## How does the thickness of the semiconductor layer enter the transfer length?

I have a 50 nm n+ InGaAs layer on an insulator, with Mo on top. I know the transfer length as $L_T=\sqrt{\rho_c/R_{sh}}$, from a model that treats the layer as a sheet. Current in my layer also has to climb vertically to reach the metal. How does the decay length under the contact change when the layer has a finite thickness $t$, and what does this do to a contact resistivity $\rho_c$ calculated from that length?

---

## Answer

To leading order the thickness adds $t^2/3$ to the square of the decay length:

$$
\Lambda^2\simeq\frac{\rho_c}{R_{sh}}+\frac{t^2}{3},\qquad R_{sh}=\frac{\rho_b}{t},\qquad \frac{\rho_b t}{\rho_c}\ll 1 .
$$

Here $\rho_b$ is the resistivity of the layer. "Transfer length" means the length $\Lambda$ over which the slowest-decaying part of the voltage under the contact falls by a factor $e$. The derivation solves the two-dimensional current problem and then bounds what the leading-order formula leaves out.

### Premises and conventions

1. The layer fills $0\le z\le t$. It is homogeneous and isotropic, and obeys Ohm's law.
2. The insulator lies below $z=0$ and carries no current.
3. The contact covers $x\ge 0$ at $z=t$ and extends far in the $x$ direction. Nothing varies along the width.
4. The metal is an equipotential. The voltage $\phi(x,z)$ in the layer is measured from it.
5. The interface is linear, with a uniform specific contact resistivity $\rho_c$ (resistance times area).
6. The state is steady, and $\phi$ stays bounded as $x\to\infty$.
7. At the contact edge, $\phi(0,z)\ge 0$ and is not identically zero, so the layer is driven positive with respect to the metal.

### Step 1: the boundary-value problem

Ohm's law is $\mathbf J=-\nabla\phi/\rho_b$. In the steady state $\nabla\cdot\mathbf J=0$, and $\rho_b$ is uniform, so

$$
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0 .
$$

No current enters the insulator:

$$
\frac{\partial\phi}{\partial z}=0\quad\text{at } z=0 .
$$

At the top, the current density leaving the layer equals the current density through the interface:

$$
-\frac{1}{\rho_b}\frac{\partial\phi}{\partial z}=\frac{\phi}{\rho_c}\quad\text{at } z=t .
$$

With $h=\rho_b/\rho_c$, the last condition reads $\partial\phi/\partial z=-h\phi$.

### Step 2: the vertical modes

Try $\phi=X(x)Z(z)$. Laplace's equation separates into $X''=\lambda X$ and

$$
Z''=-\lambda Z,\qquad Z'(0)=0,\qquad Z'(t)=-hZ(t).
$$

This is a regular Sturm–Liouville problem. Its eigenvalues are therefore real, and its eigenfunctions form a complete orthogonal set on $0\le z\le t$. The eigenvalues are also positive. To see this, multiply the equation by $Z$ and integrate by parts:

$$
\lambda\int_0^t Z^2\,dz=\int_0^t (Z')^2\,dz+hZ(t)^2 .
$$

The right side could vanish only if $Z$ were constant and zero at $z=t$, which would make $Z$ zero everywhere.

So put $\lambda=k^2$ with $k>0$. The condition at $z=0$ selects $Z=\cos kz$. The condition at $z=t$ becomes

$$
k\sin kt=h\cos kt .
$$

Here $\cos kt$ cannot be zero, because $\sin kt$ would then be $\pm1$ and the two sides would differ. Division gives

$$
\boxed{\,k\tan kt=\frac{\rho_b}{\rho_c}\,}
$$

Define the dimensionless quantities

$$
u=kt,\qquad \beta=\frac{\rho_b t}{\rho_c},
$$

so that the condition is $u\tan u=\beta$.

### Step 3: which root controls the decay

A positive root needs $\tan u>0$. Hence $u$ lies in one of the intervals $(n\pi,\,n\pi+\pi/2)$ with $n=0,1,2,\dots$ On each of them $u\tan u$ rises continuously and strictly from 0 to infinity, so each interval contains one root $u_n$. The smallest satisfies

$$
0<u_0<\frac{\pi}{2},
$$

while every other root exceeds $\pi$.

To connect the roots with the actual voltage, project $\phi$ on mode $n$:

$$
a_n(x)=\int_0^t\phi(x,z)\cos(k_nz)\,dz .
$$

Differentiate twice, use Laplace's equation, and integrate by parts twice. With $Z_n=\cos k_nz$,

$$
a_n''=-\int_0^t\frac{\partial^2\phi}{\partial z^2}Z_n\,dz
=-\left[\frac{\partial\phi}{\partial z}Z_n-\phi Z_n'\right]_0^t+k_n^2a_n .
$$

The bracket vanishes at $z=0$, where both derivatives are zero. At $z=t$ it equals $-h\phi Z_n+h\phi Z_n=0$. Therefore $a_n''=k_n^2a_n$, and boundedness leaves $a_n(x)=a_n(0)e^{-k_nx}$. By completeness,

$$
\phi(x,z)=\sum_{n=0}^{\infty}A_n e^{-k_nx}\cos k_nz,
\qquad
A_n=\frac{a_n(0)}{\int_0^t\cos^2(k_nz)\,dz}.
$$

The slowest mode is present. Since $u_0<\pi/2$, the function $\cos k_0z$ is positive throughout the layer, and premise 7 then gives $A_0>0$. Relative to $e^{-k_0x}$, the mean-square size of all other terms falls at least as fast as $e^{-(k_1-k_0)x}$. The decay length far from the edge is thus

$$
\Lambda=\frac{1}{k_0}=\frac{t}{u_0}.
$$

The other modes have decay lengths below $t/\pi$.

### Step 4: separating the sheet result from the correction

From here on $u$ stands for $u_0$. Add and subtract $\cot u/u$:

$$
\frac{1}{u^2}=\frac{\cot u}{u}+\frac{1-u\cot u}{u^2}.
$$

The mode condition turns the first term into $1/(u\tan u)=1/\beta$. Multiply by $t^2$ and use

$$
\frac{t^2}{\beta}=\frac{\rho_c t}{\rho_b}=\frac{\rho_c}{R_{sh}}=L_T^2 .
$$

The result, without any approximation so far, is

$$
\boxed{\,\Lambda^2=L_T^2+t^2g(u),\qquad g(u)=\frac{1-u\cot u}{u^2}\,}
$$

### Step 5: evaluating the correction

The partial-fraction expansion of the cotangent, valid when $u$ is not a multiple of $\pi$, is

$$
\cot u=\frac1u-2u\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2-u^2}.
$$

Insert it into $g$:

$$
g(u)=2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2-u^2}.
$$

Each term increases with $u$ on $0<u<\pi/2$, so $g$ does too. Its lower limit follows from $\sum 1/n^2=\pi^2/6$:

$$
g(0^+)=\frac{2}{\pi^2}\cdot\frac{\pi^2}{6}=\frac13 .
$$

Its upper limit follows from $\cot(\pi/2)=0$, which gives $g(\pi/2)=4/\pi^2$. Hence, for any positive $\beta$,

$$
\frac{t^2}{3}<\Lambda^2-L_T^2<\frac{4t^2}{\pi^2}.
$$

For small $\beta$ the remainder can be bounded more tightly. Subtract the value at zero term by term:

$$
g(u)-\frac13=2u^2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2\,(n^2\pi^2-u^2)} .
$$

Because $u^2<\pi^2/4$, each factor $n^2\pi^2-u^2$ exceeds $\tfrac34n^2\pi^2$. With $\sum 1/n^4=\pi^4/90$ this gives

$$
0<g(u)-\frac13<\frac{8u^2}{3}\cdot\frac{1}{90}=\frac{4u^2}{135}.
$$

Finally, $\tan u>u$ implies $u^2<u\tan u=\beta$. Therefore

$$
\boxed{\,\Lambda^2=\frac{\rho_c}{R_{sh}}+\frac{t^2}{3}+\delta,\qquad 0<\delta<\frac{4\beta}{135}\,t^2\,}
$$

The ratio of $\delta$ to the correction $t^2/3$ is below $4\beta/45$. It tends to zero with $\beta$, which proves the leading-order formula.

### Where the one third comes from

Average the slowest mode over the thickness and compare the average $\bar\phi$ with the voltage $\phi_t$ just below the interface. Dropping the common factor $A_0e^{-k_0x}$,

$$
\bar\phi=\frac{\sin u}{u},\qquad \phi_t=\cos u,\qquad J_t=\frac{u\sin u}{\rho_bt},
$$

where $J_t$ is the upward current density at the interface. Thus

$$
\frac{\bar\phi-\phi_t}{J_t}=\rho_bt\,\frac{1-u\cot u}{u^2}=\rho_bt\,g(u).
$$

The layer adds a vertical resistance-area product $\rho_bt\,g(u)$ in series with $\rho_c$. For $u\to0$ this product is $\rho_bt/3$.

The current profile explains that fraction. In the mode, the vertical current density is $J_t\sin(uz/t)/\sin u$, which tends to $J_tz/t$ as $u\to0$. Integrating Ohm's law from $z$ up to $t$ gives

$$
\phi(z)-\phi_t=\rho_bJ_t\,\frac{t^2-z^2}{2t},
$$

and the average of this over the thickness is $\rho_bJ_tt/3$.

### What this does to an extracted contact resistivity

Suppose $\Lambda$, $R_{sh}$ and $t$ are known. The sheet formula would assign the contact the value $\rho_{app}=R_{sh}\Lambda^2$. Multiplying the result of step 4 by $R_{sh}$ gives

$$
\rho_{app}=\rho_c+\rho_bt\,g(u).
$$

The sheet formula therefore overestimates $\rho_c$, by at least $\rho_bt/3$. The leading-order repair is

$$
\rho_c\simeq R_{sh}\Lambda^2-\frac{\rho_bt}{3}.
$$

The mode condition also yields $\rho_c$ with no expansion:

$$
\rho_c=\rho_b\Lambda\cot\frac{t}{\Lambda}.
$$

These formulas take $\Lambda$ to be the decay length defined above.

### Numbers for a 50 nm layer

Take a model contact of the Mo on n+ InGaAs kind, with a layer thickness of 50 nm. I assume a layer resistivity $\rho_b$ of 2.0 × 10⁻⁴ Ω cm and a specific contact resistivity $\rho_c$ of 5.0 × 10⁻⁹ Ω cm². The results below belong to this model.

The sheet resistance is 40 Ω per square, and $\beta$ is 0.200. The root of $u\tan u=\beta$ in $(0,\pi/2)$ is $u_0=$ 0.43284. The three decay lengths are:

| Calculation | Decay length (nm) |
|---|---|
| Sheet model, $L_T=\sqrt{\rho_c/R_{sh}}$ | 111.80 |
| With correction, $\sqrt{L_T^2+t^2/3}$ | 115.47 |
| Root of the mode condition, $t/u_0$ | 115.52 |

The correction $t^2/3$ is 833 nm². The remainder $\delta$ is 10.6 nm², below its bound of 14.8 nm². Finite thickness lengthens the decay by 3.3 percent relative to the sheet model.

The decay length under the contact is plotted against the layer thickness $t$, with $\rho_b$ fixed at 2.0 × 10⁻⁴ Ω cm and $\rho_c$ at 5.0 × 10⁻⁹ Ω cm². The sheet model falls further below the root of the mode condition as the layer thickens, while the formula with the $t^2/3$ correction stays close to that root.

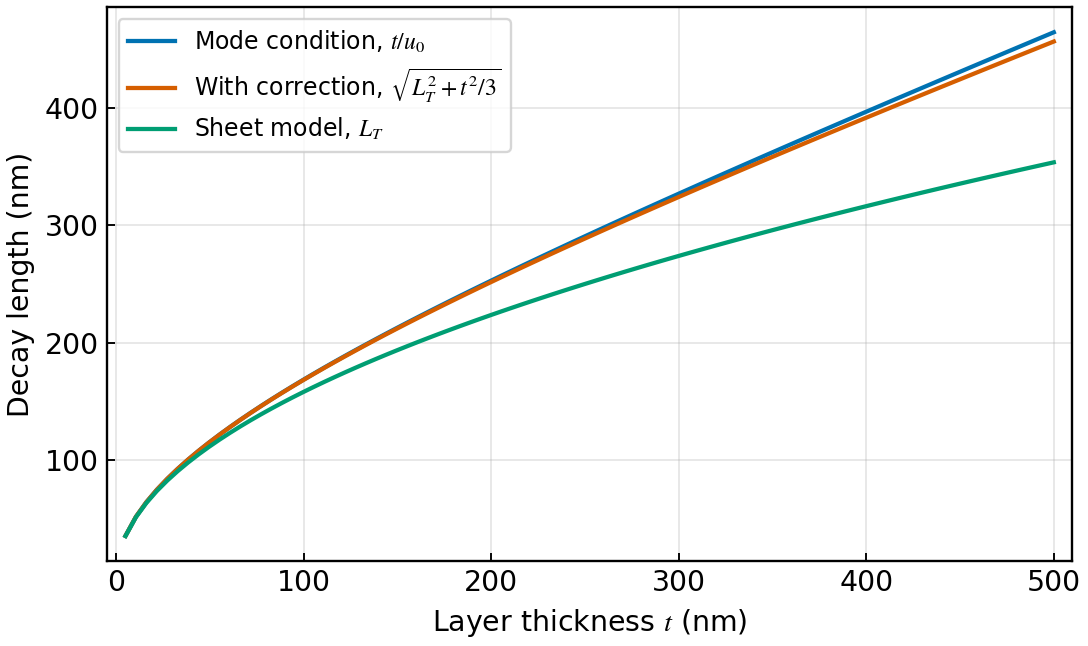

Now run the extraction backwards, starting from $\Lambda=t/u_0$. The sheet formula returns 5.338 × 10⁻⁹ Ω cm², which is 6.8 percent above the $\rho_c$ put into the model. Subtracting $\rho_bt/3$ brings the value to 5.004 × 10⁻⁹ Ω cm².